\section*{Appendix: Random-element isodisplacement model of a two-mode alloy}

\subsection*{Premises and conventions}

In the alloy \(A_{1-x}B_xC\), with \(0<x<1\), the species \(A\) and \(B\) share one sublattice at random and \(C\) fills the other. The derivation rests on these premises.

\begin{enumerate}
\item The wavelength is long, and all ions of one species move together, with displacements \(u_A\), \(u_B\), \(u_C\) along one axis (isodisplacement).
\item Every ion sees the average composition around it. An \(A\) ion is bound to the \(C\) sublattice by the force constant \(F_{AC}\), and a \(B\) ion by \(F_{BC}\). The coupling \(F_{AB}\) between \(A\) and \(B\) is weighted by the fraction of partners present.
\item The forces are harmonic and undamped, with \(F_{AC},F_{BC}>0\) and \(F_{AB}\ge 0\), all independent of \(x\). They are defined at zero macroscopic field \(E\).
\item The ions carry effective charges \(e_A\), \(e_B\), \(e_C\), which give the force per unit macroscopic field. Neutrality requires \(e_C=-(1-x)e_A-xe_B\).
\item The dielectric response is isotropic, and the electrons contribute a constant \(\varepsilon_\infty>0\). Retardation is left out.
\end{enumerate}

SI units are used. The vacuum permittivity is \(\varepsilon_0\), the static dielectric constant is \(\varepsilon_{\rm st}\), the number of formula units per volume is \(n\), and fields vary as \(e^{-i\omega t}\). The reduced masses are \(\mu_{AC}=m_Am_C/(m_A+m_C)\) and \(\mu_{BC}=m_Bm_C/(m_B+m_C)\).

\subsection*{Reduction to two coordinates}

The equations of motion are
\begin{equation}
\begin{aligned}
m_A\ddot u_A&=-F_{AC}(u_A-u_C)-xF_{AB}(u_A-u_B)+e_AE,\\
m_B\ddot u_B&=-F_{BC}(u_B-u_C)-(1-x)F_{AB}(u_B-u_A)+e_BE,\\
m_C\ddot u_C&=(1-x)F_{AC}(u_A-u_C)+xF_{BC}(u_B-u_C)+e_CE .
\end{aligned}
\label{eq:motion}
\end{equation}
Adding them with weights \(1-x\), \(x\) and 1 cancels all forces on the right, so the total momentum is conserved. This removes the uniform translation and leaves two relative coordinates, \(w_A=u_A-u_C\) and \(w_B=u_B-u_C\). Dividing each line of \eqref{eq:motion} by its mass and subtracting the third from the first two gives
\begin{equation}
\ddot w=-Dw+rE,\qquad w=\begin{pmatrix}w_A\\ w_B\end{pmatrix},
\label{eq:two}
\end{equation}
with
\begin{equation}
\begin{aligned}
D_{11}&=\frac{F_{AC}+xF_{AB}}{m_A}+\frac{(1-x)F_{AC}}{m_C}, &
D_{12}&=x\left(\frac{F_{BC}}{m_C}-\frac{F_{AB}}{m_A}\right),\\
D_{21}&=(1-x)\left(\frac{F_{AC}}{m_C}-\frac{F_{AB}}{m_B}\right), &
D_{22}&=\frac{F_{BC}+(1-x)F_{AB}}{m_B}+\frac{xF_{BC}}{m_C},
\end{aligned}
\label{eq:D}
\end{equation}
and \(r_A=e_A/m_A-e_C/m_C\), \(r_B=e_B/m_B-e_C/m_C\).

The matrix \(D\) factorises as \(D=M^{-1}K\), where
\begin{equation}
K=\begin{pmatrix}(1-x)F_{AC}+x(1-x)F_{AB}&-x(1-x)F_{AB}\\-x(1-x)F_{AB}&xF_{BC}+x(1-x)F_{AB}\end{pmatrix},
\end{equation}
\begin{equation}
M^{-1}=\begin{pmatrix}\dfrac{1}{(1-x)m_A}+\dfrac1{m_C}&\dfrac1{m_C}\\ \dfrac1{m_C}&\dfrac1{xm_B}+\dfrac1{m_C}\end{pmatrix}.
\end{equation}
Likewise \(r=M^{-1}z\), with \(z=((1-x)e_A,\;xe_B)^T\). Both \(K\) and \(M^{-1}\) are symmetric, and their quadratic forms are sums of squares that vanish together only for the zero vector. They are therefore positive definite. The generalised eigenproblem
\begin{equation}
Kv_j=\Omega_{Tj}^2Mv_j,\qquad v_i^TMv_j=\delta_{ij},
\label{eq:eig}
\end{equation}
then has two real, positive eigenvalues \(\Omega_{Tj}^2\).

\subsection*{Transverse modes and their limits}

For a transverse wave without retardation, \(\nabla\times E=0\) forces \(E=0\). The transverse optical (TO) frequencies thus obey \(\det(D-\omega^2)=0\), or
\begin{equation}
\Omega_T^2=\tfrac12\left[D_{11}+D_{22}\pm\sqrt{(D_{11}-D_{22})^2+4D_{12}D_{21}}\,\right].
\label{eq:roots}
\end{equation}
As \(x\to0\), \(D_{12}\) vanishes, \(D\) becomes triangular, and its roots are the diagonal elements:
\begin{equation}
\omega_h^2=\frac{F_{AC}}{\mu_{AC}},\qquad
\omega_B^2=\frac{F_{BC}+F_{AB}}{m_B}.
\label{eq:limits}
\end{equation}
The first is the TO mode of the host \(AC\). The second is the vibration of a dilute \(B\) ion against a host at rest, which is why \(m_B\) appears in place of a reduced mass. Exchanging \(A\leftrightarrow B\) and \(x\leftrightarrow1-x\) leaves the model unchanged. The limits for \(x\to1\) are therefore \(F_{BC}/\mu_{BC}\) for the host \(BC\) and \((F_{AC}+F_{AB})/m_A\) for the dilute \(A\) ion.

\subsection*{Dielectric function and longitudinal modes}

By neutrality the ionic dipole per formula unit is \((1-x)e_Au_A+xe_Bu_B+e_Cu_C=z^Tw\). Multiplying \eqref{eq:two} by \(M\) gives \((K-\omega^2M)w=zE\). Hence
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\frac{n}{\varepsilon_0}z^T(K-\omega^2M)^{-1}z
=\varepsilon_\infty+\sum_{j=1}^{2}\frac{S_j}{\Omega_{Tj}^2-\omega^2},
\label{eq:eps}
\end{equation}
where the second form follows by expanding in the modes of \eqref{eq:eig}, and the oscillator strengths are
\begin{equation}
S_j=\frac{n}{\varepsilon_0}(z^Tv_j)^2\ge0 .
\label{eq:S}
\end{equation}
Completeness, \(\sum_jv_jv_j^T=M^{-1}\), fixes their sum:
\begin{equation}
S_1+S_2=\frac{n}{\varepsilon_0}\left[\frac{(1-x)e_A^2}{m_A}+\frac{xe_B^2}{m_B}+\frac{\bigl((1-x)e_A+xe_B\bigr)^2}{m_C}\right].
\label{eq:sum}
\end{equation}

In a longitudinal wave the electric displacement lies along the wave vector, and \(\nabla\cdot(\varepsilon_0\varepsilon E)=0\) makes it vanish. The field is then \(E=-nz^Tw/(\varepsilon_0\varepsilon_\infty)\). Inserting it in the equation of motion gives the longitudinal optical (LO) condition
\begin{equation}
\det\left(K+\frac{n}{\varepsilon_0\varepsilon_\infty}zz^T-\omega^2M\right)=0 .
\label{eq:LO}
\end{equation}
The matrix determinant lemma, \(\det(Q+gzz^T)=\det Q\,(1+gz^TQ^{-1}z)\), with \(Q=K-\omega^2M\) and \(g=n/(\varepsilon_0\varepsilon_\infty)\), turns the left side into \(\det(K-\omega^2M)\,\varepsilon(\omega)/\varepsilon_\infty\). Each determinant equals \(\det M\) times the product of its root factors, so
\begin{equation}
\frac{\varepsilon(\omega)}{\varepsilon_\infty}=\prod_{j=1}^{2}\frac{\Omega_{Lj}^2-\omega^2}{\Omega_{Tj}^2-\omega^2},
\qquad
\frac{\varepsilon_{\rm st}}{\varepsilon_\infty}=\prod_{j=1}^{2}\frac{\Omega_{Lj}^2}{\Omega_{Tj}^2}.
\label{eq:LST}
\end{equation}
The second relation is the first at \(\omega=0\). It is the Lyddane--Sachs--Teller relation for two modes.

If both strengths are positive and the TO frequencies differ, \(\varepsilon\) rises with \(\omega^2\) between its poles. It then has one zero between the two TO frequencies and one above the upper. With indices in ascending order,
\begin{equation}
\Omega_{T1}<\Omega_{L1}<\Omega_{T2}<\Omega_{L2}.
\end{equation}

\subsection*{Where TO and LO merge}

The LO frequencies squared are the eigenvalues of \(D+g\,rz^T\). As \(x\to0\), \(z_B=xe_B\) vanishes, so this matrix is also triangular. Its eigenvalues tend to
\begin{equation}
\omega_{hL}^2=\frac{1}{\mu_{AC}}\left(F_{AC}+\frac{ne_A^2}{\varepsilon_0\varepsilon_\infty}\right)
\quad\text{and}\quad \omega_B^2 .
\label{eq:LOlimit}
\end{equation}
The TO and LO frequencies of the impurity mode merge, whereas those of the host remain split if \(e_A\ne0\).

The rate of merging follows from the impurity eigenvector. Let \(\omega_B\ne\omega_h\). The first row of \((D-\omega^2)w=0\) gives, to leading order,
\begin{equation}
\frac{w_A}{w_B}=x\kappa,\qquad
\kappa=\frac{F_{BC}/m_C-F_{AB}/m_A}{\omega_B^2-\omega_h^2}.
\label{eq:kappa}
\end{equation}
Inverting \(M^{-1}\) gives, with \(m_t=(1-x)m_A+xm_B+m_C\),
\begin{equation}
M=\begin{pmatrix}(1-x)m_A&0\\0&xm_B\end{pmatrix}
-\frac{1}{m_t}\begin{pmatrix}(1-x)m_A\\xm_B\end{pmatrix}
\begin{pmatrix}(1-x)m_A&xm_B\end{pmatrix}.
\end{equation}
Since \(w_A\) is of order \(xw_B\), the normalisation \(v^TMv=1\) reduces to \(xm_Bw_B^2=1\) at leading order. The dipole is \(z^Tv=xw_B(e_B+\kappa e_A)\), and therefore
\begin{equation}
S_B=x\,\frac{n}{\varepsilon_0m_B}(e_B+\kappa e_A)^2+O(x^2),\qquad
S_h\to\frac{ne_A^2}{\varepsilon_0\mu_{AC}} .
\label{eq:SB}
\end{equation}
The impurity strength starts linearly in \(x\) when \(e_B+\kappa e_A\ne0\). Its coefficient contains the host motion through \(\kappa\). By the exchange symmetry, the strength of the dilute \(A\) mode starts linearly in \(1-x\) under the corresponding conditions.

Weights \(1-x\) and \(x\) at every composition follow in the special case \(F_{AB}=0\), \(m_C\to\infty\). There \(K\) and \(M\) are diagonal, and the strengths are \((1-x)ne_A^2/(\varepsilon_0m_A)\) and \(xne_B^2/(\varepsilon_0m_B)\).

Comparing the residue of \eqref{eq:LST} at the impurity pole with \(S_B\) gives, for \(\omega_B\ne\omega_{hL}\),
\begin{equation}
\Omega_{LB}^2-\Omega_{TB}^2=\frac{S_B}{\varepsilon_h(\omega_B)}+O(x^2),\qquad
\varepsilon_h(\omega)=\varepsilon_\infty+\frac{ne_A^2/(\varepsilon_0\mu_{AC})}{\omega_h^2-\omega^2}.
\label{eq:split}
\end{equation}
The splitting thus closes at least linearly in \(x\).

\subsection*{Illustration: a model of CdS\(_{1-x}\)Se\(_x\)}

Here \(A\) is S, \(B\) is Se and \(C\) is Cd, with masses 32.06, 78.97 and 112.41 amu. Compiled values for wurtzite CdS are \(a=4.136\) \AA\ and \(c=6.714\) \AA\ (Biswas 2022), and \(\varepsilon_{\rm st}=8.42\) and \(\varepsilon_\infty=5.3\) at 300 K, direction not given (Rakita 2019). The cell volume \(\sqrt3a^2c/2\) holds two formula units, so \(n=4/(\sqrt3a^2c)=20.1\) nm\(^{-3}\).

The assumed force constants are \(F_{AC}=80\), \(F_{BC}=75\) and \(F_{AB}=50\) N/m. The charge ratio is assumed to be \(e_B/e_A=1\), and \(n\) and \(\varepsilon_\infty\) are assumed to keep their CdS values at all \(x\). At \(x\to0\), \eqref{eq:eps} gives \(\varepsilon_{\rm st}-\varepsilon_\infty=ne_A^2/(\varepsilon_0F_{AC})\), from which \(|e_A|=2.07\) elementary charges.

The wavenumbers \(\omega/(2\pi c_0)\), with \(c_0\) the speed of light, follow in cm\(^{-1}\) from \eqref{eq:roots}, \eqref{eq:LO} and the two end limits:

\begin{center}
\begin{tabular}{lcccc}
\hline
\(x\) & lower TO & lower LO & upper TO & upper LO\\
\hline
\(\to0\) & 163.9 & 163.9 & 233.3 & 294.1\\
0.3 & 164.8 & 175.8 & 242.1 & 287.2\\
\(\to1\) & 165.7 & 211.4 & 262.3 & 262.3\\
\hline
\end{tabular}
\end{center}

The lower pair merges at the CdS end and the upper pair at the CdSe end, so the model alloy shows two modes. At \(x=0.3\) the lower mode carries a fraction 0.237 of the total strength. The product in \eqref{eq:LST} is 1.60, which gives \(\varepsilon_{\rm st}=8.48\) for the model alloy. In the dilute limit \(\kappa=0.549\), and the host motion multiplies the Se strength by \((1+\kappa e_A/e_B)^2=2.40\).

How does the TO--LO splitting pass from one mode to the other as Se replaces S? The four wavenumbers are plotted against \(x\), with \(F_{AC}=80\), \(F_{BC}=75\) and \(F_{AB}=50\) N/m, \(e_B/e_A=1\), and \(|e_A|\), \(n\) and \(\varepsilon_\infty\) held at their CdS values. The lower pair opens from the CdS end mainly because its LO branch rises while its TO branch stays nearly flat, whereas the two upper branches approach each other and meet at the CdSe end.

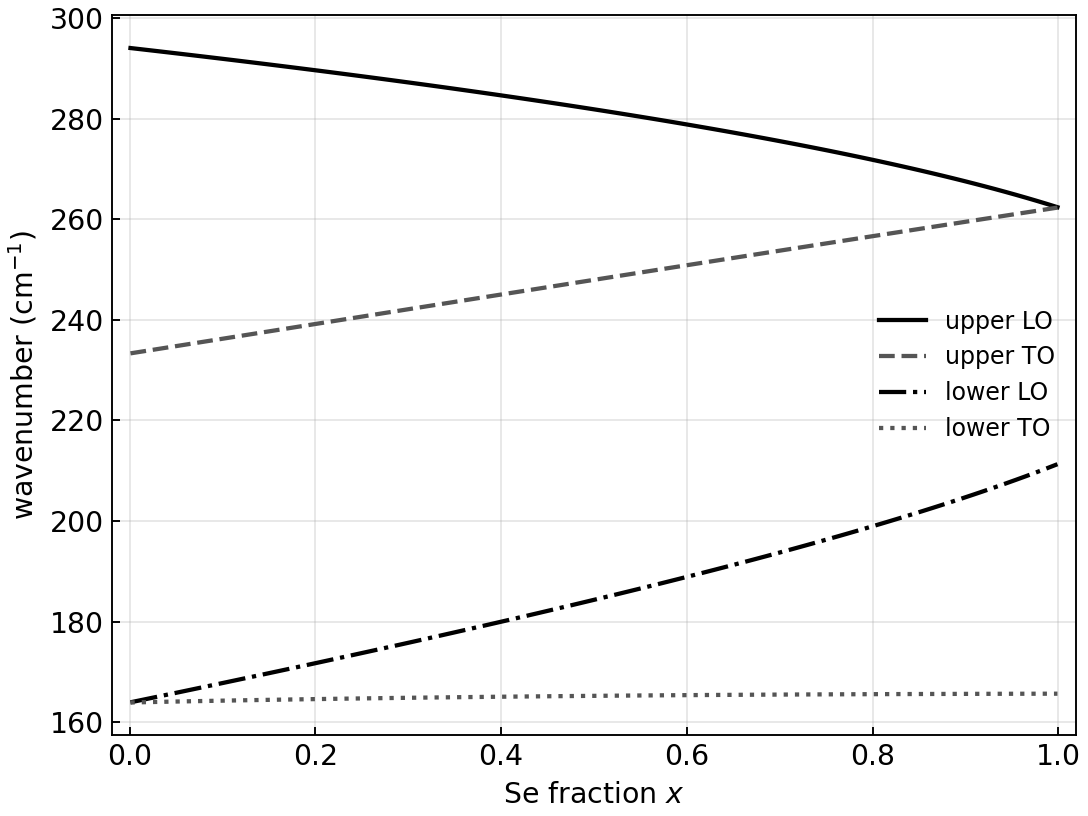

